\section*{Thickness regrown by solid-phase epitaxy during a linear ramp}

\subsection*{Premises and claim}

I take an amorphous silicon layer on a Si (100) crystal. The boundary between them is planar and advances toward the surface at speed $v>0$. The speed depends on the instantaneous absolute temperature alone,
\begin{equation}
v(T)=v_0\,e^{-E/kT},
\label{eq:arr}
\end{equation}
with constant $v_0>0$, constant activation energy $E>0$ and Boltzmann's constant $k$. The temperature rises as
\begin{equation}
\frac{dT}{dt}=R,\qquad R>0\ \text{constant}.
\label{eq:ramp}
\end{equation}

I write $d(T)$ for the thickness crystallised by the time the ramp reaches $T$. The amorphous layer is thicker than $d(T)$, so the boundary does not reach the surface. A cold start means $d\to0$ as $T\to0$. For this limit I continue both \eqref{eq:arr} and \eqref{eq:ramp} mathematically down to $T=0$; a ramp that begins at a finite temperature is treated in the last section.

The small parameter is
\begin{equation}
\varepsilon=\frac{kT}{E}.
\label{eq:eps}
\end{equation}
I factor the thickness as
\begin{equation}
d(T)=\frac{v(T)\,kT^2}{RE}\,g(\varepsilon),
\label{eq:g}
\end{equation}
which defines $g$. The claim is
\begin{equation}
d(T)=\frac{v(T)\,kT^2}{RE}\left[1-\frac{2kT}{E}+O\!\left(\left(\frac{kT}{E}\right)^2\right)\right],
\label{eq:claim}
\end{equation}
where $O$ refers to $\varepsilon\to0$. Both routes below prove a sharper statement, with a constant in place of the order symbol:
\begin{equation}
1-2\varepsilon\;\le\; g(\varepsilon)\;\le\;1-2\varepsilon+6\varepsilon^2 .
\label{eq:bounds}
\end{equation}

\subsection*{Route A: look back from the top of the ramp}

The thickness is the time integral of the speed. With $dt=dT'/R$ it becomes
\begin{equation}
d(T)=\frac{1}{R}\int_0^T v_0\,e^{-E/kT'}\,dT'.
\label{eq:int}
\end{equation}
The integrand is largest at the upper end, so I measure the exponent from there:
\begin{equation}
s=\frac{E}{kT'}-\frac{E}{kT}.
\end{equation}
The top of the ramp is $s=0$, and $T'\to0$ is $s\to\infty$. Solving for $T'$ and differentiating gives
\begin{equation}
T'=\frac{T}{1+\varepsilon s},\qquad
dT'=-\frac{\varepsilon T}{(1+\varepsilon s)^2}\,ds .
\label{eq:sub}
\end{equation}
In the new variable the speed is $v(T')=v(T)\,e^{-s}$. The minus sign in \eqref{eq:sub} exchanges the limits, and $\varepsilon T=kT^2/E$. Hence
\begin{equation}
d(T)=\frac{v(T)\,kT^2}{RE}\int_0^\infty \frac{e^{-s}}{(1+\varepsilon s)^2}\,ds .
\label{eq:laplace}
\end{equation}
Comparison with \eqref{eq:g} identifies the integral as $g(\varepsilon)$. No approximation has been made up to this point.

Next I need the integrand for small $\varepsilon$, although $s$ runs to infinity. A Taylor series in $\varepsilon s$ does not converge over the whole range, so I use an inequality that holds for every $y\ge0$. Putting both terms over one denominator,
\begin{equation}
\frac{1}{(1+y)^2}-(1-2y)=\frac{y^2(3+2y)}{(1+y)^2}\;\ge\;0 .
\end{equation}
The same difference is at most $3y^2$, because
\begin{equation}
3y^2-\frac{y^2(3+2y)}{(1+y)^2}=\frac{y^3(4+3y)}{(1+y)^2}\;\ge\;0 .
\end{equation}
Together,
\begin{equation}
1-2y\;\le\;\frac{1}{(1+y)^2}\;\le\;1-2y+3y^2 .
\label{eq:ineq}
\end{equation}

I set $y=\varepsilon s$, multiply by $e^{-s}$ and integrate. The moments required are
\begin{equation}
\int_0^\infty e^{-s}ds=1,\qquad
\int_0^\infty s\,e^{-s}ds=1,\qquad
\int_0^\infty s^2e^{-s}ds=2 .
\end{equation}
The lower bound becomes $1-2\varepsilon$ and the upper bound $1-2\varepsilon+6\varepsilon^2$. This is \eqref{eq:bounds}, and \eqref{eq:claim} follows.

Integrating \eqref{eq:ineq} with the weight $e^{-s}$ confines $g(\varepsilon)$ between two polynomials, which are plotted against $\varepsilon$ together with the full integral from \eqref{eq:laplace}; no other parameter enters. The three curves leave 1 with the same slope at small $\varepsilon$. As $\varepsilon$ grows the bounds separate, and $g$ stays between them.

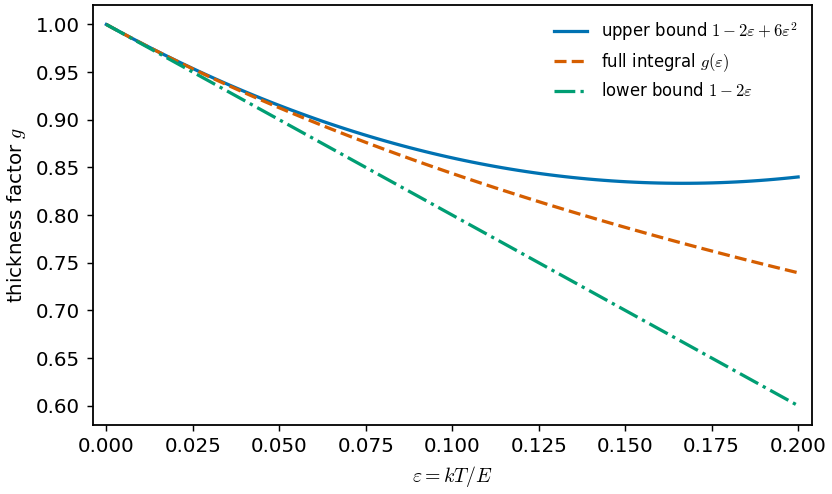

The coefficient $-2$ comes from the Jacobian in \eqref{eq:sub}: equal steps of $s$ cover smaller steps of temperature, and therefore of time, the further back I look.

\subsection*{Route B: compare growth rates without integrating}

Now I start from the local law. Dividing the speed by the heating rate gives
\begin{equation}
\frac{dd}{dT}=\frac{v(T)}{R},\qquad d\to0\ \text{as}\ T\to0 .
\label{eq:ode}
\end{equation}
For any smooth function $f(\varepsilon)$ I form the trial thickness
\begin{equation}
D_f(T)=\frac{v(T)\,kT^2}{RE}\,f(\varepsilon).
\end{equation}
Its derivative has three parts. The speed contributes through $dv/dT=vE/(kT^2)$, the factor $T^2$ through $2T$, and $f$ through $d\varepsilon/dT=k/E$. Collecting them,
\begin{equation}
\frac{dD_f}{dT}=\frac{v(T)}{R}\left[(1+2\varepsilon)f+\varepsilon^2\frac{df}{d\varepsilon}\right].
\label{eq:trial}
\end{equation}
The trial satisfies the growth law if the bracket equals 1. I insert $f=1+a_1\varepsilon+a_2\varepsilon^2+\dots$ and match powers:
\begin{equation}
a_1+2=0,\qquad a_2+2a_1+a_1=0,
\end{equation}
so $a_1=-2$ and $a_2=6$.

Matching powers does not yet prove anything about $d$. The bracket vanishes for $f=C\varepsilon^{-2}e^{1/\varepsilon}$ with any constant $C$, and this function corresponds to a constant thickness added to $d$. The cold start has to remove it. I therefore use the coefficients to build two trials and compare them with $d$:
\begin{equation}
f_-=1-2\varepsilon,\qquad f_+=1-2\varepsilon+6\varepsilon^2 .
\end{equation}
Call the corresponding thicknesses $D_-$ and $D_+$. Equation \eqref{eq:trial} gives
\begin{equation}
\frac{dD_-}{dT}=\frac{v}{R}\left(1-6\varepsilon^2\right),\qquad
\frac{dD_+}{dT}=\frac{v}{R}\left(1+24\varepsilon^3\right).
\end{equation}
Subtracting from or by \eqref{eq:ode},
\begin{equation}
\frac{d}{dT}(d-D_-)=\frac{6\varepsilon^2v}{R}\ge0,\qquad
\frac{d}{dT}(D_+-d)=\frac{24\varepsilon^3v}{R}\ge0 .
\end{equation}
Both differences tend to zero as $T\to0$, since $v$ vanishes there and the polynomials stay finite. A function that starts from zero and does not decrease is nonnegative. Hence
\begin{equation}
D_-(T)\le d(T)\le D_+(T).
\end{equation}
Dividing by $v(T)kT^2/(RE)$ reproduces \eqref{eq:bounds}, and with it \eqref{eq:claim}.

\subsection*{What each route assumes}

Both routes share the physical premises: a planar boundary, a speed fixed by the instantaneous temperature, constant $v_0$, $E$ and $R$, a layer that is not used up, and a cold start.

Route A uses these premises in integrated form. It needs the speed at every temperature below $T$, because the whole history enters \eqref{eq:int}. Positive $E$ makes $s$ run from zero to infinity. The cold start appears as the lower limit of the integral. The mathematical input is a change of variable, the inequality \eqref{eq:ineq} and three moments of $e^{-s}$.

Route B uses the premises in differential form. It needs a differentiable $d(T)$ that obeys \eqref{eq:ode} at each temperature. The cold start appears as the common zero from which the differences grow. The power series serves to find the trials; the proof rests on the signs of two derivatives, and convergence of the series is not required.

To see where constancy of $v_0$ and $R$ enters, I relax it. Let $v_0\propto T^m$ and $R\propto T^p$, and set $q=2+m-p$ with $q\ge0$. In \eqref{eq:g} the symbols $v$ and $R$ now mean the values at $T$. Route A then gives
\begin{equation}
g=\int_0^\infty e^{-s}(1+\varepsilon s)^{-q}\,ds=1-q\,\varepsilon+O(\varepsilon^2),
\end{equation}
since Taylor's theorem bounds the remainder of $(1+y)^{-q}$ after the linear term by $q(q+1)y^2/2$. In Route B the factor $1+2\varepsilon$ in \eqref{eq:trial} becomes $1+q\varepsilon$, and matching powers gives $a_1=-q$. The leading term thus survives such power laws, while the coefficient 2 in \eqref{eq:claim} requires $m=p$, which constant $v_0$ and $R$ satisfy.

\subsection*{The ramp to 1000 K in numbers}

The ramp runs from 300 K to 1000 K at 100 K/s. For the model layer I assume $E=$ 2.7 eV, a speed of 100 nm/s at the top temperature, which fixes $v_0=v(T)e^{E/kT}$, and an initial amorphous thickness of 100 nm. The thicknesses below belong to this model.

The small parameter at the top is $\varepsilon=$ 0.0319. The successive estimates are:

\begin{center}
\begin{tabular}{ll}
Quantity & Thickness (nm)\\
\hline
Leading term, $v\,kT^2/(RE)$ & 31.92\\
Two terms, $D_-$ & 29.88\\
Upper bound, $D_+$ & 30.07\\
Numerical integral over the ramp & 30.05\\
\end{tabular}
\end{center}

The integral lies between the two bounds. It is smaller than the initial amorphous thickness, so the premise of an unconsumed layer holds, and 69.9 nm remain amorphous.

The ramp begins at $T_0=$ 300 K and not at zero, so its thickness is $d(T)-d(T_0)$. From \eqref{eq:laplace}, $g\le1$ at $T_0$; from \eqref{eq:bounds}, $g\ge1-2\varepsilon$ at $T$, and this is positive here. The omitted share therefore obeys
\begin{equation}
\frac{d(T_0)}{d(T)}\le\frac{1}{1-2\varepsilon}\left(\frac{T_0}{T}\right)^2
\exp\!\left[-\frac{E}{k}\left(\frac{1}{T_0}-\frac{1}{T}\right)\right].
\end{equation}
The right-hand side is 32.8 decades below one. The cold-start formula can stand for this ramp at the precision of the table.

Dividing $d$ by $v(T)$ gives the hold at the top temperature that would regrow the same thickness. It is 0.301 s, whereas the ramp lasts 7.00 s.

The variable $s$ also shows where the growth occurs. The last $\Delta=$ 50 K of the ramp correspond to $0\le s\le s_1$ with
\begin{equation}
s_1=\frac{E}{k}\left(\frac{1}{T-\Delta}-\frac{1}{T}\right),
\end{equation}
and their share of the cold-start thickness is
\begin{equation}
\frac{1}{g(\varepsilon)}\int_0^{s_1}\frac{e^{-s}}{(1+\varepsilon s)^2}\,ds .
\end{equation}
For the model layer this share is 82.6 per cent.